# Capillary wave broadening of a fluid interface

## Problem 1. The energy of a bent interface

**Lecturer:** A dense fluid lies under a light one. Both are incompressible with uniform mass densities that differ by $\Delta\rho_m>0$. The interface is the surface $z=h(\mathbf r)$ with $\mathbf r=(x,y)$, its flat position is $z=0$, and its tension $\gamma$ does not depend on its shape. Find the energy $H$ relative to the flat interface, to second order in $h$ and its gradient.

**Solution.** A patch with projected area $d^2r$ has the true area $\sqrt{1+|\nabla h|^2}\,d^2r$. For small slopes,

$$\sqrt{1+|\nabla h|^2}=1+\tfrac12|\nabla h|^2-\tfrac18|\nabla h|^4+\dots$$

The first term belongs to the flat interface. The second costs $\tfrac12\gamma|\nabla h|^2$ per unit projected area.

Where $h>0$, dense fluid replaces light fluid between $0$ and $h$. The gravitational cost per unit area is

$$\Delta\rho_m g\int_0^h z\,dz=\tfrac12\Delta\rho_m g h^2 .$$

**Student:** And in a trough? There you remove dense fluid from below $z=0$. I would expect a gain that cancels the crests.

**Lecturer:** Removing mass at negative height raises the energy. For $h<0$ the change is $-\Delta\rho_m g\int_h^0 z\,dz$, which again equals $\tfrac12\Delta\rho_m g h^2$. Crests and troughs both cost energy, so

$$H=\frac12\int\left[\gamma|\nabla h|^2+\Delta\rho_m g\,h^2\right]d^2r .$$

## Problem 2. Independent waves

**Lecturer:** Take a square of side $L$ and area $A=L^2$ with periodic edges. Write

$$h(\mathbf r)=\sum_{\mathbf q}h_{\mathbf q}e^{i\mathbf q\cdot\mathbf r},\qquad \mathbf q=\frac{2\pi}{L}(n_x,n_y),$$

with integers $n_x,n_y$. The fluid volumes are fixed, so the mean height is zero and $h_{\mathbf 0}=0$. Express $H$ through the amplitudes.

**Solution.** The integral of $e^{i(\mathbf q+\mathbf q')\cdot\mathbf r}$ over the square is $A$ if $\mathbf q'=-\mathbf q$ and zero otherwise. Since $h$ is real, $h_{-\mathbf q}=h_{\mathbf q}^*$. Therefore

$$\int h^2\,d^2r=A\sum_{\mathbf q}|h_{\mathbf q}|^2 .$$

Each gradient brings down a factor $i\mathbf q$. The product $(i\mathbf q)\cdot(-i\mathbf q)=q^2$ gives

$$\int|\nabla h|^2\,d^2r=A\sum_{\mathbf q}q^2|h_{\mathbf q}|^2 .$$

With the capillary length defined by $l_c^2=\gamma/(\Delta\rho_m g)$,

$$H=\frac{A\gamma}{2}\sum_{\mathbf q}\left(q^2+l_c^{-2}\right)|h_{\mathbf q}|^2 .$$

**Student:** You call these waves independent, yet $h_{\mathbf q}$ fixes $h_{-\mathbf q}$.

**Lecturer:** Then count pairs. Let $h_{\mathbf q}=u+iv$ with real $u,v$. The pair $\pm\mathbf q$ is the real wave $2u\cos(\mathbf q\cdot\mathbf r)-2v\sin(\mathbf q\cdot\mathbf r)$. Its two equal terms in the sum add up to

$$H_{\rm pair}=A\gamma\left(q^2+l_c^{-2}\right)(u^2+v^2).$$

The factor $\tfrac12$ has gone. Different pairs share no variable and no energy term.

## Problem 3. The thermal amplitude of one wave

**Lecturer:** The interface is classical and in equilibrium at temperature $T$. Its configurations have weight $e^{-H/k_BT}$, with a uniform measure in the heights. Find $\langle|h_{\mathbf q}|^2\rangle$.

**Student:** Equipartition gives $\tfrac12k_BT$ per mode. I set that equal to the pair energy and get half of what the books print.

**Lecturer:** How many quadratic variables does the pair energy contain?

**Student:** Two, $u$ and $v$. So the pair holds $k_BT$.

**Solution.** The amplitudes depend linearly on the heights, so the measure is uniform in $u$ and $v$ too. Put $K=A\gamma(q^2+l_c^{-2})$ and $r^2=u^2+v^2$. In polar coordinates of the $(u,v)$ plane,

$$\langle|h_{\mathbf q}|^2\rangle=\frac{\int_0^\infty r^3e^{-Kr^2/k_BT}\,dr}{\int_0^\infty r\,e^{-Kr^2/k_BT}\,dr}=\frac{k_BT}{K}.$$

Hence

$$\boxed{\langle|h_{\mathbf q}|^2\rangle=\frac{k_BT}{A\gamma\left(q^2+l_c^{-2}\right)}}$$

**Student:** There is an $A$ in the denominator. Does a larger surface fluctuate less?

**Lecturer:** Each single amplitude does. The number of waves in a given range of $\mathbf q$ grows in proportion to $A$, and the next sum combines the two effects.

## Problem 4. The mean-square height

**Lecturer:** Keep the waves with $q_{\min}\le q\le q_{\max}$ and count them as a continuum. Find $\langle h^2\rangle$ at a point.

**Solution.** Squaring the Fourier series produces averages $\langle h_{\mathbf q}h_{\mathbf q'}\rangle$. Different pairs are independent with zero mean, so their cross terms vanish. For $\mathbf q'=\mathbf q$ the average is $\langle u^2\rangle-\langle v^2\rangle+2i\langle uv\rangle=0$. What remains is $\mathbf q'=-\mathbf q$:

$$\langle h^2\rangle=\sum_{\mathbf q}\langle|h_{\mathbf q}|^2\rangle .$$

One wavevector occupies the area $(2\pi)^2/A$ in the $\mathbf q$ plane. The continuum count therefore replaces the sum by $A/(2\pi)^2$ times an integral over the ring:

$$\langle h^2\rangle=\frac{A}{(2\pi)^2}\int_{q_{\min}}^{q_{\max}}\frac{k_BT}{A\gamma(q^2+l_c^{-2})}\,2\pi q\,dq=\frac{k_BT}{2\pi\gamma}\int_{q_{\min}}^{q_{\max}}\frac{q\,dq}{q^2+l_c^{-2}} .$$

The area cancels. The integrand is half the derivative of $\ln(q^2+l_c^{-2})$, and so

$$\boxed{\langle h^2\rangle=\frac{k_BT}{4\pi\gamma}\ln\frac{1+q_{\max}^2l_c^2}{1+q_{\min}^2l_c^2}}$$

**Student:** You put the limits in by hand. What stops me from choosing any number I like?

**Lecturer:** The lower limit comes from the size of the surface, $q_{\min}=2\pi/L$. The upper one is $q_{\max}=2\pi/a$, where $a$ is the shortest wavelength that the description keeps. Problem 6 shows that our own premises restrict $a$.

## Problem 5. Large surfaces, with and without gravity

**Lecturer:** Let $w=\sqrt{\langle h^2\rangle}$ be the width. Hold $a$ fixed. Find $w$ first for $g\to0$ at finite $L$, then for $L\to\infty$ at fixed $g>0$.

**Solution.** As $g\to0$, $l_c\to\infty$. The ratio in the logarithm tends to $(q_{\max}/q_{\min})^2=(L/a)^2$, which gives

$$\langle h^2\rangle_{g=0}=\frac{k_BT}{2\pi\gamma}\ln\frac La,\qquad w_{g=0}=\sqrt{\frac{k_BT}{2\pi\gamma}\ln\frac La}.$$

With gravity, $L\to\infty$ sends $q_{\min}$ to zero:

$$\langle h^2\rangle_{L=\infty}=\frac{k_BT}{4\pi\gamma}\ln\left(1+\frac{4\pi^2l_c^2}{a^2}\right).$$

This is finite.

**Student:** So without gravity the width diverges like $\ln L$.

**Lecturer:** Which quantity has the logarithm, the width or its square?

**Student:** The square. Then $w$ grows like $\sqrt{\ln L}$.

**Lecturer:** Yes. Doubling $L$ adds the fixed amount $k_BT\ln2/(2\pi\gamma)$ to $w^2$. The gain in $w$ itself is that amount divided by $w(2L)+w(L)$, so it shrinks as $L$ grows.

**Student:** A divergence that slow hardly deserves the name.

**Lecturer:** It has no upper bound: for any width you name, some $L$ exceeds it. With gravity, the $L=\infty$ expression is such a bound.

## Problem 6. Are the slopes small?

**Lecturer:** Problem 1 assumed small slopes. Find $s^2=\langle|\nabla h|^2\rangle$, and compare the mean of the dropped quartic area term with that of the quadratic term we kept.

**Solution.** Each wave contributes $q^2\langle|h_{\mathbf q}|^2\rangle$. With the same count as before,

$$s^2=\frac{k_BT}{2\pi\gamma}\int_{q_{\min}}^{q_{\max}}\frac{q^3\,dq}{q^2+l_c^{-2}} .$$

Write the integrand as $q-l_c^{-2}\,q/(q^2+l_c^{-2})$ and integrate:

$$s^2=\frac{k_BT}{4\pi\gamma}\left[q_{\max}^2-q_{\min}^2-\frac1{l_c^2}\ln\frac{1+q_{\max}^2l_c^2}{1+q_{\min}^2l_c^2}\right].$$

The two subtracted terms are positive, so

$$s^2<\frac{k_BTq_{\max}^2}{4\pi\gamma}=\frac{\pi k_BT}{\gamma a^2}.$$

The ring of wavevectors is isotropic and the amplitudes are Gaussian. The two components of $\nabla h$ are then independent Gaussian variables, each with variance $s^2/2$. Their squared length $X=|\nabla h|^2$ has the probability density $e^{-X/s^2}/s^2$, for which $\langle X^2\rangle=2s^4$. The ratio of the two area terms, in magnitude, is

$$\frac{\langle|\nabla h|^4\rangle/8}{\langle|\nabla h|^2\rangle/2}=\frac{s^2}{2}.$$

**Student:** The width depends on $a$ through a logarithm, but the slope depends on it through a power. So I can't shrink $a$ just because the width barely notices.

**Lecturer:** Exactly that. The premise $s^2\ll1$ is met if $a^2\gg\pi k_BT/\gamma$.

## Problem 7. From moving surface to smooth profile

**Lecturer:** At each instant the density jumps sharply at $z=h$, from $\rho_l$ below to $\rho_v$ above, with $\rho_l-\rho_v=\Delta\rho_m$. Find the mean density profile, and the distance over which the excess $\rho-\rho_v$ falls from $9/10$ to $1/10$ of $\Delta\rho_m$.

**Student:** Every snapshot is a step. How can an average of steps be anything but a step?

**Lecturer:** The steps sit at different heights.

**Solution.** A point at height $z$ lies in the dense fluid when $h>z$. The mean density is therefore $\rho_v+\Delta\rho_m P(h>z)$. The height is a sum of independent Gaussian variables, so it is Gaussian with mean zero and variance $w^2$:

$$P(h>z)=\int_z^\infty\frac{e^{-y^2/2w^2}}{\sqrt{2\pi}\,w}\,dy=\frac12\operatorname{erfc}\frac{z}{\sqrt2\,w},$$

$$\boxed{\langle\rho(z)\rangle=\rho_v+\frac{\Delta\rho_m}{2}\operatorname{erfc}\frac{z}{\sqrt2\,w}}$$

Let $\zeta$ solve $\tfrac12\operatorname{erfc}(\zeta/\sqrt2)=1/10$. The numerical root is $\zeta=$ 1.282. The profile is symmetric about its midpoint, so the thickness asked for is $D=2\zeta w$, which is 2.563 times $w$.

**Student:** Then the broadening is the interface moving, and no fluid of intermediate density exists in this model.

**Lecturer:** Right. The intermediate values are averages over two sharp densities.

## Problem 8. A water rinse bath

**Lecturer:** Apply the chain to a model of the free water surface in a rinse bath for silicon wafers at 298 K. The model has an assumed tension of 0.072 N/m and an assumed capillary length of 2.7 mm. Its surface is a square with an assumed side of 300 mm, and the shortest wavelength kept is an assumed 3 nm. Find the slope, the width, the thickness $D$ and the effect of gravity.

**Solution.** Start with the premise. Problem 6 gives $s^2=$ 0.0199, which is below $1/30$. The dropped area term is 0.997 percent of the kept one, so the small-slope energy may be used.

The prefactor is

$$\frac{k_BT}{4\pi\gamma}:$$

0.00455 nm². The logarithm in Problem 4 equals 31.1. Their product is $\langle h^2\rangle=$ 0.141 nm², and its root is

**$w=$ 0.376 nm.**

The mean profile falls from $9/10$ to $1/10$ over $D=$ 0.964 nm.

Without gravity the same surface would have $w_{g=0}=$ 0.409 nm. Repeating both calculations for two further assumed sides gives:

| Side $L$ (mm) | $w$ with gravity (nm) | $w$ without gravity (nm) |
|---|---|---|
| 30 | 0.3744 | 0.3829 |
| 300 | 0.3760 | 0.4093 |
| 3000 | 0.3760 | 0.4341 |

**Student:** The bath is huge compared with a nanometre. Surely the long waves make nearly all of this width?

**Lecturer:** Split the logarithm at a wavelength of 3000 nm. The waves between 3 nm and that length supply 44.4 percent of $w^2$. In the range $ql_c\gg1$, the integrand of Problem 4 is $1/q$, so equal ratios of wavelength contribute equal shares.

**Student:** Then I object to your 3 nm. Make it ten times smaller and collect more waves.

**Lecturer:** Put that into the slope formula first. It returns $s^2=$ 1.99.

**Student:** That is above 1. The energy from Problem 1 assumed the opposite.

**Lecturer:** So the extra waves lie outside the premises of this calculation. The width we found belongs to the stated band of wavelengths, and $a$ must be quoted with it.

**Student:** And a larger bath?

**Lecturer:** For $L\to\infty$ at the same $a$, the width rises by 1.93 × 10⁻⁵ nm and stops at 0.376 nm. Without gravity, $w^2$ would continue to grow as $\ln L$, and $w$ as its square root.

The side $L$ is varied along a logarithmic axis in the plot of the width $w$ with and without gravity, at fixed $T=$ 298 K, $\gamma=$ 0.072 N/m, $l_c=$ 2.7 mm and $a=$ 3 nm. The two curves run together on small surfaces and part around $L=2\pi l_c=$ 17.0 mm. Beyond it the width with gravity levels off, while the width without gravity keeps rising.

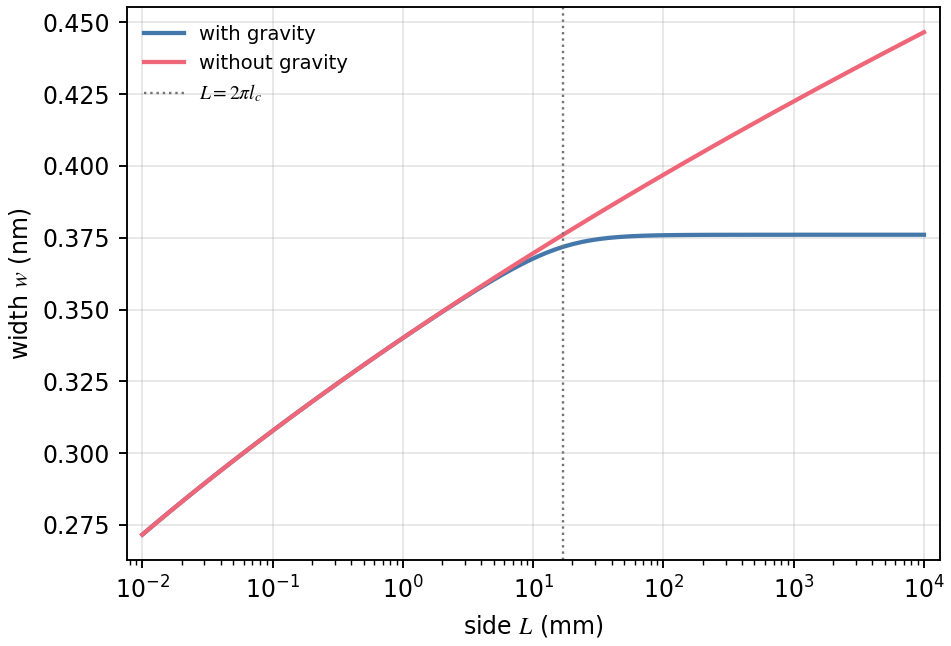

